## The energy-independent pairing of the Rashba wire

Consider a clean wire with one subband, in a field perpendicular to the spin-orbit axis. In the basis $(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)$, with Pauli matrices $\sigma$ for spin and $\tau$ for particle and hole,

$$H=H_N+\Delta\tau_x,\qquad H_N=(\xi+\alpha k\sigma_y)\tau_z+V_Z\sigma_x .$$

Here $\xi=\hbar^2k^2/2m-\mu$, $V_Z=g\mu_BB/2\ge0$ and $\alpha,\Delta>0$. The eigenvalues obey

$$E_\pm^2=\xi^2+\alpha^2k^2+V_Z^2+\Delta^2\pm2\sqrt{V_Z^2\Delta^2+V_Z^2\xi^2+\alpha^2k^2\xi^2},\tag{1}$$

$$\det H=(\xi^2+\Delta^2-V_Z^2-\alpha^2k^2)^2+4\alpha^2k^2\Delta^2.\tag{2}$$

By (2) the gap can close only at $k=0$, where it equals $|V_Z-\sqrt{\mu^2+\Delta^2}|$. The Pfaffian that fixes Kitaev's invariant, proportional to $\mu^2+\Delta^2-V_Z^2$, changes sign there, so the wire is topological for $V_Z^2>\mu^2+\Delta^2$.

### Where the assumption enters

The term $\Delta\tau_x$ replaces the adjacent superconductor by a constant. One number then serves both as the zero-field gap and as the pairing in the criterion.

To drop this assumption, couple the wire by a local, spin-independent amplitude $t\tau_z$ to a superconductor with gap $\Delta_0$, on which the field is taken not to act. Let its normal density of states per spin, $\nu$, be constant, and put $\Gamma=\pi\nu t^2$. Eliminating its states gives, for $|E|<\Delta_0$, the self-energy

$$\Sigma(E)=\frac{\Gamma}{\pi}\int d\epsilon\,\frac{E+\epsilon\tau_z-\Delta_0\tau_x}{E^2-\epsilon^2-\Delta_0^2}=-\Gamma\,\frac{E-\Delta_0\tau_x}{s},\qquad s=\sqrt{\Delta_0^2-E^2},$$

where the odd term vanishes between symmetric limits. The levels solve $\det(E-H_N-\Sigma)=0$. This is (1) with the replacements

$$E\to\tilde E=E\left(1+\frac{\Gamma}{s}\right),\qquad \Delta\to\tilde\Delta=\frac{\Gamma\Delta_0}{s}.$$

The constant-pairing model is the limit $\Delta_0\to\infty$, with $\Delta=\Gamma$.

### The correction

To first order in $E/\Delta_0$, $\tilde\Delta=\Gamma$ and $\tilde E=E/Z$, with $Z=(1+\Gamma/\Delta_0)^{-1}$. Levels with $|E|\ll\Delta_0$ are thus those of (1), with $\Delta=\Gamma$, multiplied by $Z$. They have the effective parameters $Zg$ and $m/Z$.

At $E=0$, $\Sigma=\Gamma\tau_x$ for every $\Delta_0$. Lowering $\Delta_0$ from infinity at fixed $\Gamma$ therefore closes no gap, and the topological region remains $V_Z^2>\mu^2+\Gamma^2$.

The zero-field gap $\Delta_i$, however, differs from $\Gamma$. At $V_Z=0$ the levels satisfy

$$(\xi\pm\alpha k)^2=\tilde E^2-\tilde\Delta^2=E^2\left(1+\frac{2\Gamma}{s}\right)-\Gamma^2 .$$

The right side increases with $|E|$, and for $\mu\ge0$ the left side reaches zero. Hence $\Delta_i$ solves $\tilde E=\tilde\Delta$, or $\Delta_is=\Gamma(\Delta_0-\Delta_i)$. Eliminating $\Gamma$ gives the threshold

$$V_c^2=\mu^2+\Gamma^2=\mu^2+\Delta_i^2\,\frac{\Delta_0+\Delta_i}{\Delta_0-\Delta_i}.\tag{3}$$

To first order in $\Delta_i/\Delta_0$,

$$V_c\simeq\sqrt{\mu^2+\Delta_i^2}\left[1+\frac{\Delta_i}{\Delta_0}\,\frac{\Delta_i^2}{\mu^2+\Delta_i^2}\right].\tag{4}$$

Inserting the zero-field gap for $\Delta$ thus underestimates the threshold. The relative correction is largest at $\mu=0$, where its leading term is $\Delta_i/\Delta_0$.

### Size in a model InAs–Al wire

Take $g=15$ and $m=0.023\,m_e$ for the uncoupled wire, and $\mu=0$. Assume $\Delta_0=0.2$ meV and two values of $\Delta_i$, listed below. The model's threshold fields $B_c=2V_c/g\mu_B$ are then:

| $\Delta_i$ (meV) | $\Gamma$ (meV) | $B_c$ with $\Delta=\Delta_i$ (T) | $B_c$ from (4) (T) | $B_c$ from (3) (T) |
|---|---|---|---|---|
| 0.05 | 0.0645 | 0.115 | 0.144 | 0.149 |
| 0.15 | 0.397 | 0.346 | 0.605 | 0.914 |

For the smaller gap, the first correction raises the threshold by 25%, against 29% from (3). The low-energy parameters are $Zg=11.3$ and $m/Z=0.0304\,m_e$. For the larger gap, the first correction of 75% is less than half of the full 165%, so (3) is needed.

The full threshold bends upward from the straight line of constant pairing, ever more steeply as $\Delta_i$ approaches $\Delta_0$, where (3) diverges. The figure shows $B_c$ against $\Delta_i$ for $\mu=0$, $g=15$ and $\Delta_0=0.2$ meV, with the two gaps of the table marked. The first-order form (4) follows (3) closely up to the smaller gap but falls well below it at the larger one.

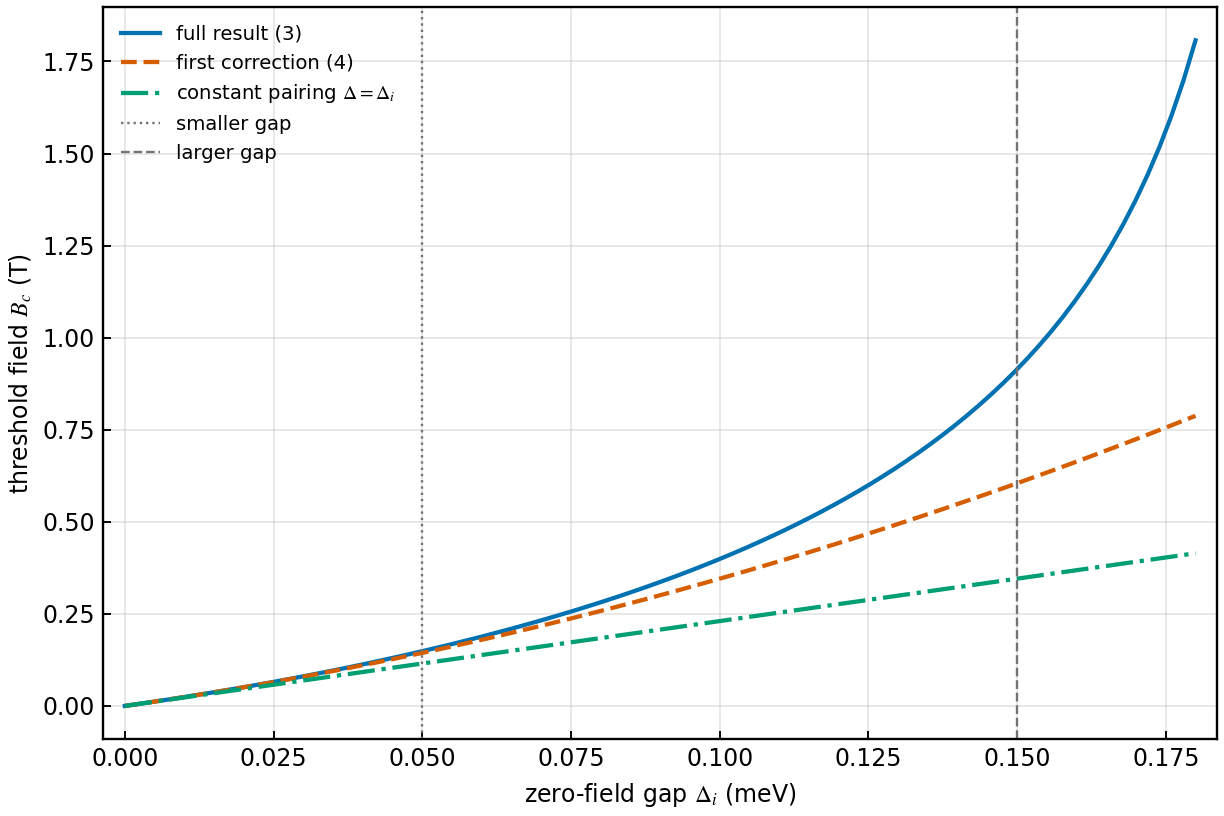

